# Can lossless pores raise the loss tangent?

**Lecturer:** Our model SiCOH film has a skeleton of relative permittivity $k_m=$ 2.9, and a fraction $p=$ 0.3 of its volume is closed spherical pores with $k=1$ and no loss. Fields vary as $e^{i\omega t}$, so a lossy material has $k=k'-ik''$ and $\tan\delta=k''/k'$. The skeleton is $k_m(1-i\tan\delta_m)$ with $k_m>0$. The made-up readings are $\tan\delta_m=$ 0.002 for the dense skeleton and 0.003 for the porous film, with electrode losses already removed.

## The wrong attempt

**Lecturer:** The next argument is wrong, and so is its answer. State it in full so that we can find the fault.

**Student:** *(Wrong.)* The pores cause the rise.

1. In an applied field $E_0$, the skeleton field at the equator of an isolated spherical pore is $gE_0$, with $g=3k_m/(2k_m+1)=$ 1.28.
2. Dissipation goes as the field squared, so the skeleton loses $g^2$ times as much.
3. Therefore $\tan\delta_{\rm eff}/\tan\delta_m=g^2=$ 1.64.

The film should show $\tan\delta_{\rm eff}=$ 0.00327. That is enough to cover the reading, so pore geometry explains it.

## The symptom

**Lecturer:** Let the porosity go to zero in your answer.

**Student:** There is no $p$ in it. The ratio stays at 1.64.

**Lecturer:** A film without pores is the skeleton itself, so its ratio must be 1. Your formula fails that limit.

**Student:** But line 1 is right. The field at the equator really is higher.

**Lecturer:** Line 1 stands. The first fault is in line 2, which applies the field at the equator as if it held throughout the skeleton. Line 3 adds a second fault, because it takes the ratio of losses for the ratio of loss tangents. A loss tangent is a quotient: a stronger skeleton field raises the energy stored there by the same factor as the energy lost there.

## The mended derivation

**Student:** Then show me the quotient without assuming a pore shape.

**Lecturer:** Put the film between plates of area $A$ and spacing $d$, with voltage amplitude $V_0$, $E_0=V_0/d$ and no flux through the side faces. The premises are a quasi-static field, $\mathbf E=-\nabla\phi$, and a local, isotropic, linear response with $\nabla\cdot(k\mathbf E)=0$. Any conduction is counted in $k''$. Define $k_{\rm eff}$ by the plate charge $Q=\varepsilon_0k_{\rm eff}AV_0/d$. Integration by parts leaves the plate terms:

$$\int k|\mathbf E|^2\,dV=-\int k\mathbf E\cdot\nabla\phi^*\,dV=\frac{V_0^*Q}{\varepsilon_0}=k_{\rm eff}|E_0|^2Ad .$$

The real part gives $k'_{\rm eff}$ and the imaginary part gives $k''_{\rm eff}$. Since only the skeleton has $k''\neq0$, their quotient is

$$\frac{\tan\delta_{\rm eff}}{\tan\delta_m}=\frac{k_m\int_{\rm skel}|\mathbf E|^2dV}{k_m\int_{\rm skel}|\mathbf E|^2dV+\int_{\rm pore}|\mathbf E|^2dV}\equiv s\le1 .$$

With the stored energy density counted as $\varepsilon_0k'|\mathbf E|^2/4$, averaged over a cycle, $s$ is the skeleton's share of the field energy.

**Student:** Where does the shape of the pores enter?

**Lecturer:** It sets the two integrals, and hence $s$. It cannot make the pore integral negative, so it cannot lift $s$ above 1.

**Student:** I have no map of the field. How do I get $s$ from a permittivity formula?

**Lecturer:** Take small loss, so that to leading order the field is that of the lossless film. Now change the real $k_m$ at fixed plate voltage:

$$E_0^2Ad\,dk_{\rm eff}=dk_m\int_{\rm skel}|\mathbf E|^2dV+2\int k\mathbf E\cdot d\mathbf E\,dV .$$

The last integral vanishes, because $d\mathbf E=-\nabla(d\phi)$, $d\phi=0$ on the plates and no flux crosses the sides. Hence

$$s=\frac{k_m}{k_{\rm eff}}\frac{dk_{\rm eff}}{dk_m}.$$

## The spherical pores

**Student:** Then I need $k_{\rm eff}$ for spheres.

**Lecturer:** Model the film as coated spheres of all sizes that fill the volume. Each has a pore of radius $a$ and a skeleton shell of outer radius $b$, with $a^3/b^3=p$. Choose $k_{\rm eff}$ so that a coated sphere leaves the uniform field $E_0$ outside it undisturbed. The potentials are $-A_1r\cos\theta$ in the pore and $-(B+Ca^3/r^3)r\cos\theta$ in the shell. Matching potential and normal displacement gives

$$A_1=B+C,\qquad A_1=k_m(B-2C),$$
$$B+pC=E_0,\qquad k_m(B-2pC)=k_{\rm eff}E_0 .$$

The first three equations fix the pore field,

$$A_1=\frac{3k_mE_0}{2k_m+1+p(k_m-1)},$$

and the fourth gives the Maxwell Garnett formula,

$$k_{\rm eff}=k_m\frac{2k_m+1-2p(k_m-1)}{2k_m+1+p(k_m-1)} .$$

Differentiation then yields

$$s=1-\frac{9pk_m}{[2k_m+1-2p(k_m-1)]\,[2k_m+1+p(k_m-1)]} .$$

**Student:** At $p=0$ this gives $s=1$, so it passes the test I failed. And the subtracted term is the pores' share, $pA_1^2/(k_{\rm eff}E_0^2)$.

**Lecturer:** For our film, $k_{\rm eff}=$ 2.23 and $s=$ 0.812. The mean square field in the skeleton is

$$\frac{\langle|\mathbf E|^2\rangle_{\rm skel}}{E_0^2}=\frac{1}{1-p}\frac{dk_{\rm eff}}{dk_m},$$

which is 0.891. It lies below 1, although the field at the equator of an isolated pore lies above $E_0$.

**Student:** Spheres may be too gentle. Suppose the pores were flat slits.

**Lecturer:** Slits parallel to the field give $k_{\rm eff}=(1-p)k_m+p$, so $s=(1-p)k_m/k_{\rm eff}=$ 0.871. Slits across the whole film, normal to the field, give $1/k_{\rm eff}=(1-p)/k_m+p$, so $s=(1-p)/(1-p+pk_m)=$ 0.446. Both obey the bound.

All three curves start at 1 for the film without pores and fall as the porosity grows. They show the ratio $\tan\delta_{\rm eff}/\tan\delta_m=s$ against $p$ for the two kinds of slit and for the spheres, with $k_m=$ 2.9 held fixed. Your $g^2$ is the horizontal line, which stays above them all and misses the limit at $p=0$.

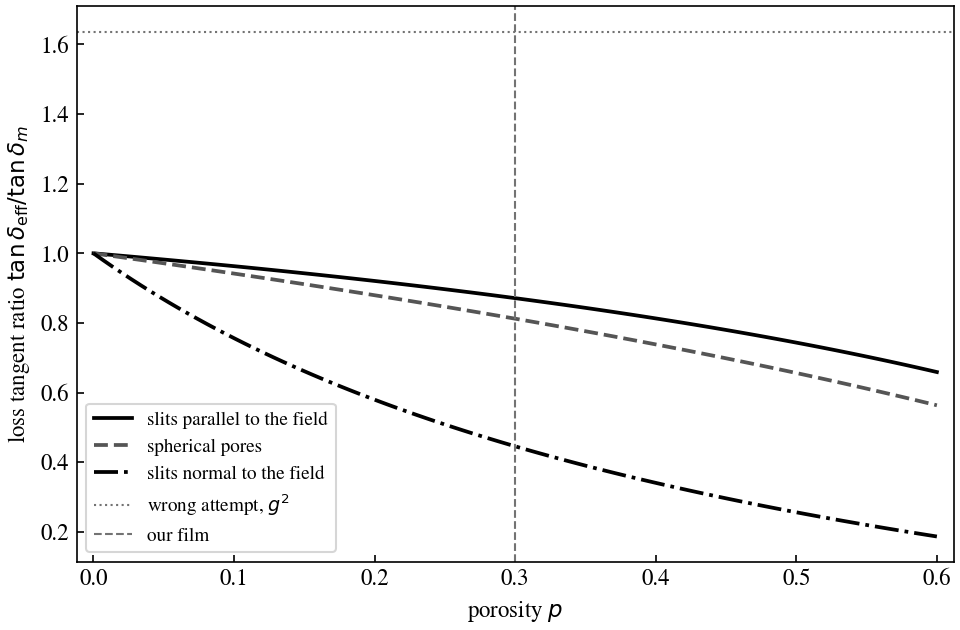

## The size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $\tan\delta_{\rm eff}/\tan\delta_m$ | 1.64 | 0.812 |
| Predicted $\tan\delta_{\rm eff}$ | 0.00327 | 0.00162 |

**Lecturer:** Your prediction is too high by a factor of 2.02. It also has the wrong direction: these pores lower the loss tangent.

**Student:** The film still reads 0.003. Something raised it.

**Lecturer:** Yes, and the unexplained part is 0.00138, which is more than the difference between the two readings. Return to the integral identity and let the loss vary from place to place, with $k'>0$ everywhere:

$$\tan\delta_{\rm eff}=\frac{\int k'\tan\delta_{\rm loc}\,|\mathbf E|^2dV}{\int k'|\mathbf E|^2dV} .$$

This is a weighted mean, so it cannot exceed the largest local loss tangent. Some part of the film must therefore have a local value of at least 0.003, which neither the original skeleton nor an empty pore has. Conduction counts towards this value, since a conductivity $\sigma$ adds $\sigma/(\omega\varepsilon_0)$ to $k''$.

**Student:** Can I tell from this reading where the added loss sits?

**Lecturer:** No, since one mean does not fix how the loss is distributed. You can translate it under a stated premise. If the added loss were spread evenly through the skeleton and left $k_m$ unchanged, the skeleton's loss tangent would have to be $\tan\delta_{\rm eff}/s=$ 0.00369, compared with 0.002 before. The added loss belongs to the changed material; the pore geometry sets the weight with which it counts.